\section*{Sweep of a semicircular wire loop: the assumption of rigid feet}

\subsection*{Statement}

A bond wire forms a semicircle of radius $R$ and carries a uniform force $w$ per length normal to its plane. It is treated as a linearly elastic, shear-rigid, initially unstressed rod of circular section, with bending stiffness $EI$ and torsional stiffness $GJ$. Displacements are taken to first order in $w$. With both feet clamped, the apex moves sideways by
\begin{equation}\label{eq:clamped}
\delta_0=wR^4\left[\frac{1-2/\pi}{EI}+\frac{\pi^2/8-\pi/2+1-2/\pi}{GJ}\right].
\end{equation}
Now let each foot keep its position but turn against linear springs, of stiffness $k_b$ (moment per radian) for tilt about the line joining the feet and $k_t$ for twist about the wire axis. The sweep becomes
\begin{equation}\label{eq:full}
\delta=\delta_0+wR^3\left[\frac{1}{k_b}+\frac{a}{(1+\eta)k_t}\right],
\qquad \eta=\frac{4}{\pi RSk_t},
\end{equation}
where $S=1/EI+1/GJ$ and $a=(1-2/\pi)(\pi/2-4/\pi)=0.108$. The first correction, linear in the foot compliances, is
\begin{equation}\label{eq:first}
\delta_1=wR^3\left(\frac{1}{k_b}+\frac{a}{k_t}\right).
\end{equation}

\subsection*{Proof}

Place the wire at $R(\sin\theta,\cos\theta,0)$, with the apex at $\theta=0$ and the load along $+z$, and consider the half $0\le\theta\le\pi/2$. By mirror symmetry the apex carries neither shear force nor torque, and does not rotate about $y$. It transmits an unknown couple about $y$, written $wR^2(1-c)$.

Let $M$ and $T$ be the moment exerted on a section from the apex side, resolved along the outward radius and along the tangent pointing towards the apex. A unit force along $z$ at angle $\phi<\theta$ contributes $R\sin(\theta-\phi)$ to $M$ and $R[1-\cos(\theta-\phi)]$ to $T$. Integrating over the load and adding the couple gives
\begin{equation}
M=wR^2(1-c\cos\theta),\qquad T=wR^2(\theta-c\sin\theta).
\end{equation}
At the foot, $M_f=wR^2$ and $T_f=wR^2(\pi/2-c)$. The complementary energy of the half loop is
\begin{equation}
U=\int_0^{\pi/2}\left(\frac{M^2}{2EI}+\frac{T^2}{2GJ}\right)R\,d\theta
+\frac{M_f^2}{2k_b}+\frac{T_f^2}{2k_t}.
\end{equation}
The assumption of rigid feet enters here: it deletes the last two terms.

By Castigliano's theorem, zero apex rotation requires $\partial U/\partial c=0$, that is,
\begin{equation}\label{eq:c}
RS\left(\frac{\pi c}{4}-1\right)+\frac{c-\pi/2}{k_t}=0,
\qquad
c=\frac{4}{\pi}+\left(\frac{\pi}{2}-\frac{4}{\pi}\right)\frac{\eta}{1+\eta}.
\end{equation}
A unit force at the apex of the half loop produces the moments $R\sin\theta$ and $R(1-\cos\theta)$, both equal to $R$ at the foot. The unit-load theorem then gives
\begin{equation}
\begin{aligned}
\delta&=\int_0^{\pi/2}\left[\frac{M\sin\theta}{EI}+\frac{T(1-\cos\theta)}{GJ}\right]R^2\,d\theta
+\frac{RM_f}{k_b}+\frac{RT_f}{k_t}\\
&=wR^4\left[\frac{1-c/2}{EI}+\frac{\pi^2/8-\pi/2+1-c/2}{GJ}\right]
+wR^3\left[\frac{1}{k_b}+\frac{\pi/2-c}{k_t}\right].
\end{aligned}
\end{equation}
For rigid feet $c=4/\pi$, which yields (\ref{eq:clamped}). Inserting (\ref{eq:c}) and using $RS\eta=4/(\pi k_t)$ yields (\ref{eq:full}). Since $\eta$ is proportional to $1/k_t$, expansion to first order in the compliances yields (\ref{eq:first}).

\subsection*{Size for a tall loop}

Model a tall loop over a stacked die as such a semicircle, with both feet at one level and $R=1$ mm. The assumed model parameters are a wire diameter $d=25$ $\mu$m, Young's modulus $E=80$ GPa, Poisson's ratio $\nu=0.4$, a load $w=0.1$ N/m and $k_b=k_t=50$ mN\,mm per radian. Then $EI=\pi Ed^4/64=1.53$ mN\,mm$^2$, $GJ=EI/(1+\nu)=1.10$ mN\,mm$^2$, and the clamped sweep is $\delta_0=26.1$ $\mu$m.

Tilt of the feet adds 2 $\mu$m and twist adds 0.216 $\mu$m, so $\delta_1=2.22$ $\mu$m, or 8.5\,\% of the model's clamped sweep. With $\eta=0.0163$, the higher orders in (\ref{eq:full}) remove the fraction $\eta/(1+\eta)$ of the twist term, which is 3.5 nm. For a given wire and given feet, $\delta_1/\delta_0$ is proportional to $1/R$, so doubling the loop radius halves the relative correction.

The twist stiffness $k_t$ is varied in the figure, which compares the full added sweep $\delta-\delta_0$ with $\delta_1$ for the same wire, radius and load, with $k_b$ held at 50 mN\,mm per radian. For stiff feet the two agree and approach the tilt term of 2 $\mu$m, but they separate as $k_t$ falls towards 0.81 mN\,mm per radian, where $\eta=1$. For still softer feet $\delta_1$ grows without bound, whereas $\delta-\delta_0$ levels off at 15.3 $\mu$m, which is less than the clamped sweep $\delta_0$.

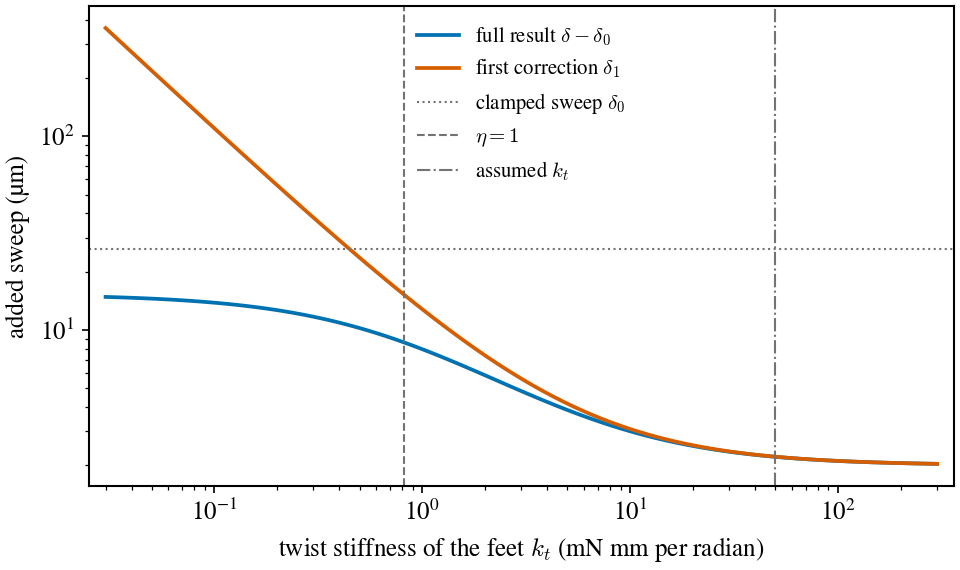

